## How far does a passing wordline shift the threshold of a DRAM access transistor?

**Question.** A thin p-type silicon wall carries the channel of a DRAM access transistor. The access gate faces one side of the wall through an insulator. A passing wordline faces the other side through a second, thicker insulator. The passing gate is switched from −0.2 V to 2.8 V while the access gate rests at its off level of −0.2 V. All voltages are referred to the source, and the drain is at source potential.

I use a one-dimensional model with these assumed parameters:

| Assumed quantity | Symbol | Value |
|---|---|---|
| wall thickness | $t$ | 12 nm |
| acceptor density, fully ionised | $N$ | 10¹⁸ cm⁻³ |
| relative permittivity of the wall | $\kappa_s$ | 12 |
| relative permittivity of both insulators | $\kappa_i$ | 4 |
| access-gate insulator thickness | $t_1$ | 5 nm |
| passing-gate insulator thickness | $t_2$ | 15 nm |
| flat-band voltage, access side | $V_{F1}$ | −0.4 V |
| flat-band voltage, passing side | $V_{F2}$ | −0.4 V |
| surface potential at inversion | $\psi_T$ | 0.9 V |

1. By how much does the threshold of the access-side channel change?
2. Does the wall stay off while the passing gate is high?

---

## Answer

The access-side threshold falls by 0.291 V. The wall nevertheless does not stay off, because the passing gate inverts the far surface. The two statements concern different channels, so the derivation keeps them apart.

### Conventions

Let $x$ run from the access-side surface ($x=0$) to the far surface ($x=t$). The potential $\psi(x)$ is measured from its value in neutral p-type silicon of the same doping, held at source potential. Its surface values are $\psi_1=\psi(0)$ and $\psi_2=\psi(t)$. The gate voltages are $V_1$ (access) and $V_2$ (passing).

Mobile charge is idealised as a thin sheet at a surface:

- **Accumulated:** a hole sheet pins the surface potential at $0$.
- **Depleted:** there is no sheet, and the surface potential lies between $0$ and $\psi_T$.
- **Inverted:** an electron sheet, in contact with the source, pins the surface potential at $\psi_T$.

The access-side threshold $V_T$ is the value of $V_1$ at which $\psi_1$ reaches $\psi_T$ with no electron sheet yet on that side.

The capacitances per area are

$$C_{si}=\frac{\kappa_s\varepsilon_0}{t},\qquad C_1=\frac{\kappa_i\varepsilon_0}{t_1},\qquad C_2=\frac{\kappa_i\varepsilon_0}{t_2},$$

and $Q_d=qNt$ is the magnitude of the acceptor charge per area. With the data above:

- $C_{si}$ = 8.85 mF/m²
- $C_1$ = 7.08 mF/m²
- $C_2$ = 2.36 mF/m²
- $Q_d$ = 1.92 mC/m²

### Step 1: charge balance at the two surfaces

In the depleted wall the charge density is $-qN$, so Poisson's equation reads $\psi''=qN/(\kappa_s\varepsilon_0)$. With the given surface values its solution is

$$\psi(x)=\psi_1+(\psi_2-\psi_1)\frac{x}{t}-\frac{qN}{2\kappa_s\varepsilon_0}\,x(t-x).$$

The slopes at the ends give the electric displacement entering the wall from each side. By Gauss's law, this equals the gate charge plus any sheet charge at the surface. With no sheet on the access side and a signed sheet charge $Q_2$ on the far side,

$$C_1(V_1-V_{F1}-\psi_1)=C_{si}(\psi_1-\psi_2)+\frac{Q_d}{2},\tag{1}$$

$$C_2(V_2-V_{F2}-\psi_2)+Q_2=C_{si}(\psi_2-\psi_1)+\frac{Q_d}{2}.\tag{2}$$

### Step 2: is the wall fully depleted?

At the access-side threshold $\psi_1=\psi_T$ and $\psi_2\ge 0$. Dropping the non-negative term $\psi_2x/t$ from the profile leaves

$$\psi(x)\ge\left(1-\frac{x}{t}\right)\left(\psi_T-\frac{qN\,t\,x}{2\kappa_s\varepsilon_0}\right).$$

The right side is non-negative throughout the wall if

$$t\le\sqrt{\frac{2\kappa_s\varepsilon_0\psi_T}{qN}}.$$

This limit is 34.5 nm, and the wall is 12 nm thick, so the condition is met. Exchanging the two surfaces gives the same condition when $\psi_2=\psi_T$ and $\psi_1\ge0$, which is needed in step 5.

### Step 3: the coupling formula and its window

Setting $\psi_1=\psi_T$ in (1) gives the threshold in terms of the far surface potential:

$$V_T=V_{F1}+\psi_T+\frac{C_{si}(\psi_T-\psi_2)+Q_d/2}{C_1}.\tag{3}$$

While the far surface is depleted, $Q_2=0$, and (2) gives

$$\psi_2=\frac{C_2(V_2-V_{F2})+C_{si}\psi_T-Q_d/2}{C_2+C_{si}}.\tag{4}$$

Thus $d\psi_2/dV_2=C_2/(C_2+C_{si})$, while (3) gives $dV_T/d\psi_2=-C_{si}/C_1$. Their product is

$$\boxed{\frac{dV_T}{dV_2}=-\frac{C_{si}C_2}{C_1(C_{si}+C_2)}}\qquad(0<\psi_2<\psi_T).$$

For this wall the slope is −0.263 V/V.

The window of validity follows from setting $\psi_2=0$ and $\psi_2=\psi_T$ in (4):

$$V_{2,\mathrm{acc}}=V_{F2}+\frac{Q_d/2-C_{si}\psi_T}{C_2},\qquad V_{2,\mathrm{inv}}=V_{F2}+\psi_T+\frac{Q_d}{2C_2}.$$

The edges are $V_{2,\mathrm{acc}}$ = −3.37 V and $V_{2,\mathrm{inv}}$ = 0.907 V. Beyond either edge $\psi_2$ is pinned, so (3) no longer depends on $V_2$ and the slope of $V_T$ is zero.

### Step 4: the access-side threshold shift

The low level, −0.2 V, lies inside the window. The high level, 2.8 V, lies above it. The slope therefore acts on the part of the swing up to $V_{2,\mathrm{inv}}$:

$$\Delta V_T=-\frac{C_{si}C_2}{C_1(C_{si}+C_2)}\,(V_{2,\mathrm{inv}}-V_{2,\mathrm{low}}).$$

Numerically, the slope of −0.263 V/V times 1.11 V gives $\Delta V_T$ = **−0.291 V**.

The two thresholds confirm this. At the low level, (4) gives $\psi_2$ = 0.667 V, and (3) then gives $V_T$ = 0.927 V. At the high level $\psi_2=\psi_T$, and (3) gives $V_T$ = 0.636 V.

Multiplying the slope by the full swing of 3 V would give −0.789 V. That product uses the depleted-surface slope outside its window.

### Step 5: when does the wall as a whole turn on?

The wall conducts as soon as *either* surface inverts. Suppose $V_2$ is fixed and neither surface has a sheet. Differentiating (1) and (2) gives

$$d\psi_2=\frac{C_{si}}{C_2+C_{si}}\,d\psi_1,\qquad \left(C_1+\frac{C_{si}C_2}{C_2+C_{si}}\right)d\psi_1=C_1\,dV_1.$$

Both surface potentials rise with $V_1$, so the surface that reaches $\psi_T$ first sets the turn-on voltage $V_{\mathrm{on}}$.

With the passing gate low, $\psi_2<\psi_T$ at the access-side threshold. The access side inverts first, and $V_{\mathrm{on}}=V_T$ = 0.927 V.

With the passing gate between $V_{2,\mathrm{inv}}$ and 2.8 V, the far side inverts first. At its onset $\psi_2=\psi_T$ and $Q_2=0$, so (2) becomes

$$\psi_1=\psi_T-\frac{C_2}{C_{si}}(V_2-V_{2,\mathrm{inv}}).$$

At 2.8 V this is 0.395 V, which lies between $0$ and $\psi_T$, so the access side is depleted as supposed. Inserting $\psi_1$ into (1) gives

$$V_{\mathrm{on}}=V_{F1}+\psi_T+\frac{Q_d}{2C_1}-\frac{C_2(C_1+C_{si})}{C_1C_{si}}\,(V_2-V_{2,\mathrm{inv}}).$$

The first three terms are the pinned access-side threshold, 0.636 V. The last term has a slope of −0.600 V/V and acts over 1.89 V. The result is $V_{\mathrm{on}}$ = **−0.500 V**.

The turn-on voltage of the wall thus changes by −1.43 V over the complete swing. Between $V_{2,\mathrm{inv}}$ and 2.8 V the access-side threshold stands still, while the turn-on voltage continues to fall.

The passing-gate voltage $V_2$ is varied from −0.2 V to 2.8 V in the plot of $V_T$ and $V_{\mathrm{on}}$, with the wall and insulator parameters held at their assumed values. The two curves coincide up to $V_{2,\mathrm{inv}}$ and separate there. The turn-on voltage crosses the access gate's off level of −0.2 V at $V_2$ = 2.30 V.

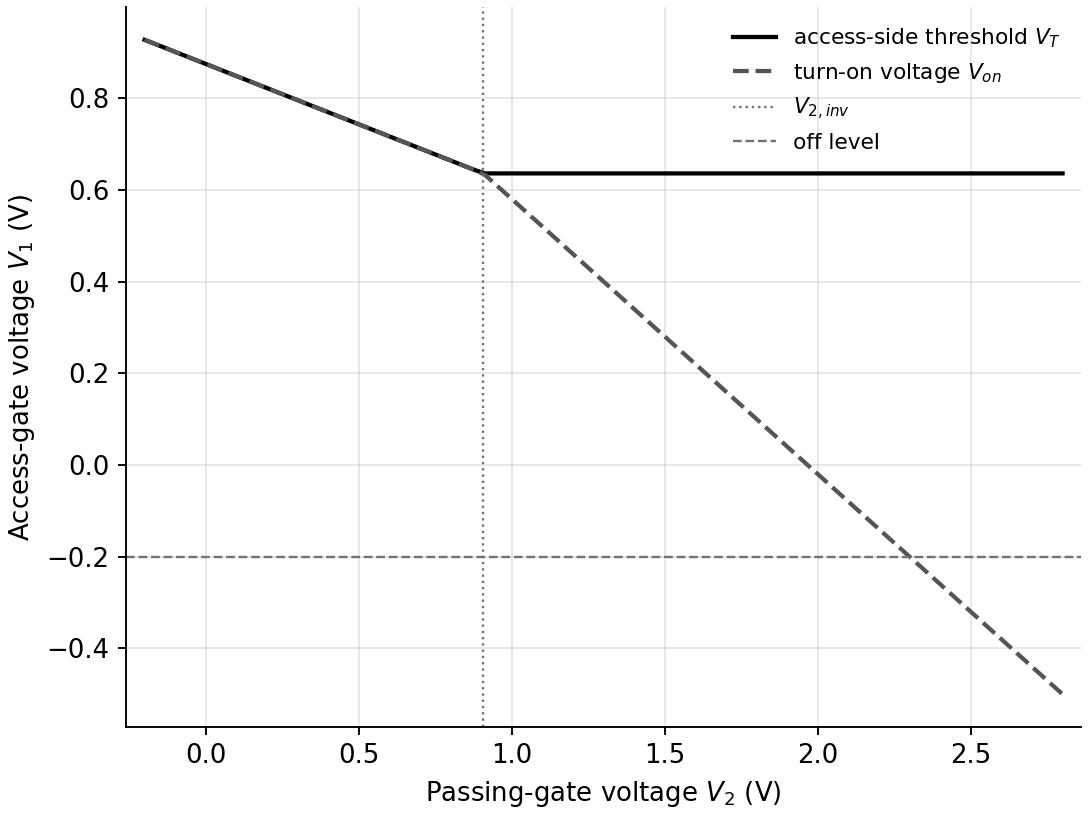

### Step 6: the state at the off level

The access gate rests at −0.2 V, which is above the turn-on voltage of −0.500 V. The far surface is therefore inverted.

To find its electron charge per area $Q_n=-Q_2$, hold $\psi_2=\psi_T$ and raise $V_1$ from $V_{\mathrm{on}}$ to the off level. Equation (1) gives $(C_1+C_{si})\,d\psi_1=C_1\,dV_1$, and (2) gives $dQ_n=C_{si}\,d\psi_1$. Hence

$$Q_n=\frac{C_1C_{si}}{C_1+C_{si}}\,(V_{1,\mathrm{off}}-V_{\mathrm{on}}).$$

This amounts to 1.18 mC/m², or 7.37 × 10¹¹ electrons per cm². The access-side potential is then 0.529 V, still below $\psi_T$, so that side carries no electron sheet.

### Result

| Quantity | Passing gate at −0.2 V | Passing gate at 2.8 V | Change |
|---|---|---|---|
| access-side threshold $V_T$ | 0.927 V | 0.636 V | −0.291 V |
| turn-on voltage of the wall $V_{\mathrm{on}}$ | 0.927 V | −0.500 V | −1.43 V |

1. The access-side threshold changes by **−0.291 V**.
2. The wall does **not** stay off: with the access gate at −0.2 V and the passing gate at 2.8 V, an electron channel exists at the far surface.

These values belong to the model wall with the assumed parameters listed in the question.